\section*{Thickness tolerance of a bottom coating at a reflection zero}

\subsection*{Premises and conventions}

\begin{itemize}
\item Plane wave at normal incidence, vacuum wavelength $\lambda$, $k_0=2\pi/\lambda$, time factor $e^{-i\omega t}$. An absorbing medium then has an index with positive imaginary part.
\item All media are linear, homogeneous, isotropic and nonmagnetic, with flat parallel interfaces.
\item From top to bottom: resist with real index $n_1>0$, coating with complex index $n_2=n+i\kappa$ ($n>0$, $\kappa\ge 0$), substrate with complex index $n_3$. Resist and substrate are half-spaces.
\item $R=|r|^2$ is the reflectance for a wave that arrives at the coating from within the resist.
\item At coating thickness $d>0$ the reflection vanishes exactly. The actual thickness is $d+e>0$, where $e$ may have either sign. The indices do not change with $e$, and $n_2\neq n_1$, $n_2\neq n_3$.
\end{itemize}

\noindent Claim: to leading order in $e$,
\begin{equation}
R_{\mathrm L}=\left[\frac{\pi e\,|n_1^2-n_2^2|}{\lambda n_1}\right]^2 .
\label{claim}
\end{equation}
The substrate index is absent.

\subsection*{Step 1: admittance and reflection}

Let $s$ be the height above the substrate surface. Light travels towards smaller $s$, so a downward wave in index $n_j$ is $e^{-ik_0n_js}$ and an upward wave is $e^{+ik_0n_js}$. Define the relative admittance
\begin{equation}
Y(s)=\frac{i}{k_0E}\frac{dE}{ds},
\label{Y}
\end{equation}
which is $+n_j$ for a purely downward wave and $-n_j$ for a purely upward one. The tangential magnetic field is proportional to $dE/ds$ with the same factor in all nonmagnetic media. Hence $E$ and $dE/ds$ are continuous at each interface, and so is $Y$ wherever $E\neq0$.

In the resist, the incident amplitude 1 and the reflected amplitude $r$, both referred to the top of the coating, give
\begin{equation}
Y=n_1\frac{1-r}{1+r}
\quad\Longrightarrow\quad
r=\frac{n_1-Y}{n_1+Y}.
\label{r}
\end{equation}
Therefore $r=0$ is equivalent to $Y=n_1$ at the top of the coating.

\subsection*{Step 2: moving the top surface}

The substrate holds a downward wave alone, so $Y(0)=n_3$. This condition and the wave equation
\begin{equation}
\frac{d^2E}{ds^2}+k_0^2n_2^2E=0
\label{wave}
\end{equation}
fix the coating field up to a constant factor. The factor cancels in $Y$. Thus $Y(s)$ is one function of height, and a change of thickness merely changes the height at which it is read.

Start from height $d$, where $Y(d)=n_1$. By (\ref{Y}), $dE/ds=-ik_0n_1E$ there. With $\psi=k_0n_2e$, the solution of (\ref{wave}) is
\begin{equation}
E(d+e)=E(d)\left[\cos\psi-\frac{in_1}{n_2}\sin\psi\right].
\end{equation}
Differentiate with respect to $e$ and insert in (\ref{Y}):
\begin{equation}
Y(d+e)=\frac{n_1\cos\psi-in_2\sin\psi}{\cos\psi-i(n_1/n_2)\sin\psi}
=n_2\,\frac{n_1-in_2t}{n_2-in_1t},
\qquad t=\tan\psi .
\label{move}
\end{equation}
For $e<0$ the same solution is followed down into the coating, so (\ref{move}) holds for both signs.

The index $n_3$ has dropped out here. At the zero, everything below height $d$ presents the admittance $n_1$, the same as a half-space of resist. For $e>0$ the reflection is that of a film of thickness $e$ and index $n_2$ immersed in resist.

\subsection*{Step 3: reflection at finite error}

Insert (\ref{move}) in (\ref{r}) and multiply numerator and denominator by $n_2-in_1t$. The numerator is
\begin{equation}
n_1(n_2-in_1t)-n_2(n_1-in_2t)=-i(n_1^2-n_2^2)t ,
\end{equation}
and the denominator is
\begin{equation}
n_1(n_2-in_1t)+n_2(n_1-in_2t)=2n_1n_2-i(n_1^2+n_2^2)t .
\end{equation}
Hence, with no expansion in $e$,
\begin{equation}
r(e)=\frac{-i(n_1^2-n_2^2)\,t}{2n_1n_2-i(n_1^2+n_2^2)\,t},
\qquad t=\tan\frac{2\pi n_2e}{\lambda}.
\label{full}
\end{equation}

\subsection*{Step 4: leading order}

For $e\to0$, $t=2\pi n_2e/\lambda+O(e^3)$. The factor $n_2$ cancels against the denominator of (\ref{full}):
\begin{equation}
r(e)=-\frac{i\pi e\,(n_1^2-n_2^2)}{\lambda n_1}
\left[1+\frac{i\pi e\,(n_1^2+n_2^2)}{\lambda n_1}+O(e^2)\right].
\label{series}
\end{equation}
The squared modulus of the prefactor is (\ref{claim}). In real quantities,
\begin{equation}
|n_1^2-n_2^2|^2=(n_1^2-n^2+\kappa^2)^2+4n^2\kappa^2 .
\label{mod}
\end{equation}
Solving (\ref{claim}) for the error gives the leading-order tolerance for a permitted reflectance $R_{\max}$:
\begin{equation}
|e|\le\frac{\lambda n_1\sqrt{R_{\max}}}{\pi|n_1^2-n_2^2|}.
\end{equation}

\noindent Second route. Differentiating (\ref{Y}) and using (\ref{wave}) gives
\begin{equation}
\frac{dY}{ds}=ik_0(Y^2-n_2^2).
\end{equation}
At $Y=n_1$, (\ref{r}) gives $dr/dY=-1/(2n_1)$. The chain rule then yields
\begin{equation}
\left.\frac{dr}{de}\right|_{0}=-\frac{ik_0(n_1^2-n_2^2)}{2n_1}
=-\frac{i\pi(n_1^2-n_2^2)}{\lambda n_1},
\end{equation}
in agreement with (\ref{series}).

\subsection*{Step 5: sign of the error}

The squared modulus of the bracket in (\ref{series}) is 1 plus twice the real part of its second term, up to $O(e^2)$. Since $\mathrm{Im}\,n_2^2=2n\kappa$,
\begin{equation}
R(e)=R_{\mathrm L}\left[1-\frac{4\pi n\kappa}{\lambda n_1}\,e+O(e^2)\right].
\label{asym}
\end{equation}
For $\kappa>0$ and sufficiently small $|e|$, a coating that is too thin reflects more than one that is too thick by the same amount. By (\ref{mod}), $2n\kappa\le|n_1^2-n_2^2|$, so the linear correction in (\ref{asym}) is at most $2\sqrt{R_{\mathrm L}}$ in magnitude.

\subsection*{Step 6: where the substrate does enter}

The substrate restricts the pairs $(n_2,d)$ that give a zero. Write the coating field as $Ae^{-ik_0n_2s}+Be^{ik_0n_2s}$. The conditions $Y(0)=n_3$ and $Y(d)=n_1$ read
\begin{equation}
\frac BA=\frac{n_2-n_3}{n_2+n_3},\qquad
\frac BA\,e^{2ik_0n_2d}=\frac{n_2-n_1}{n_2+n_1}.
\end{equation}
Division gives
\begin{equation}
e^{2ik_0n_2d}=Q,\qquad
Q=\frac{(n_2-n_1)(n_2+n_3)}{(n_2+n_1)(n_2-n_3)} .
\end{equation}
With the principal logarithm and an integer $m$,
\begin{equation}
d=\frac{\lambda}{4\pi i\,n_2}\left[\ln(-Q)+(2m+1)i\pi\right].
\label{d}
\end{equation}
The thickness must be real and positive. For given $n_1$, $n_3$, $n$ and $m$, the condition $\mathrm{Im}\,d=0$ is one real equation for $\kappa$. Once $n_1$ and $n_2$ are known, (\ref{claim}) needs neither $n_3$ nor $d$.

\subsection*{Illustration: ArF organic coating on silicon}

Given: $\lambda=$ 193 nm and a thickness error of magnitude 2 nm. The indices are assumed model parameters: resist $n_1=$ 1.7, real part of the coating index $n=$ 1.8, and a substrate standing for silicon with $n_3=$ 0.9 $+$ 2.8$\,i$. The results are those of this model.

Take $m=0$ in (\ref{d}). The condition $\mathrm{Im}\,d=0$ has the root $\kappa=$ 0.614, and the thickness at the zero is $d=$ 28.3 nm. Then $|n_1^2-n_2^2|=$ 2.21, and (\ref{claim}) gives
\begin{equation}
R_{\mathrm L}=\mbox{0.179\%}.
\end{equation}

The unexpanded formula (\ref{full}) gives 0.164\% for a coating 2 nm too thick and 0.195\% for one 2 nm too thin. The leading-order value lies between them, and the order of the two agrees with (\ref{asym}), whose linear correction has magnitude 8.47\% of $R_{\mathrm L}$.

The plot below shows the reflectance from (\ref{full}) and its leading-order form (\ref{claim}) against the signed error $e$, with $\lambda=$ 193 nm, $n_1=$ 1.7 and $n_2=$ 1.8 $+$ 0.614$\,i$ held fixed. The two curves touch at the zero and separate as $|e|$ grows: the unexpanded reflectance lies above the symmetric parabola for a coating that is too thin and below it for one that is too thick.

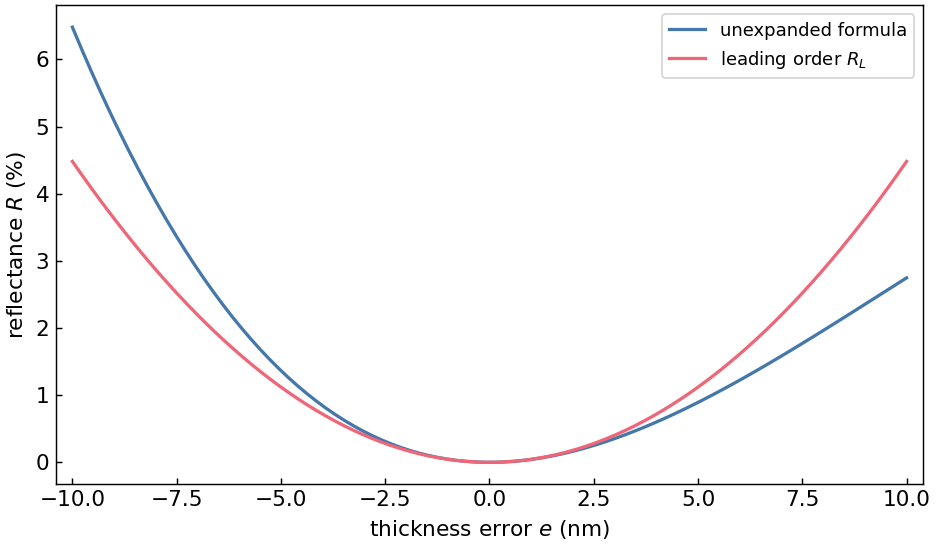

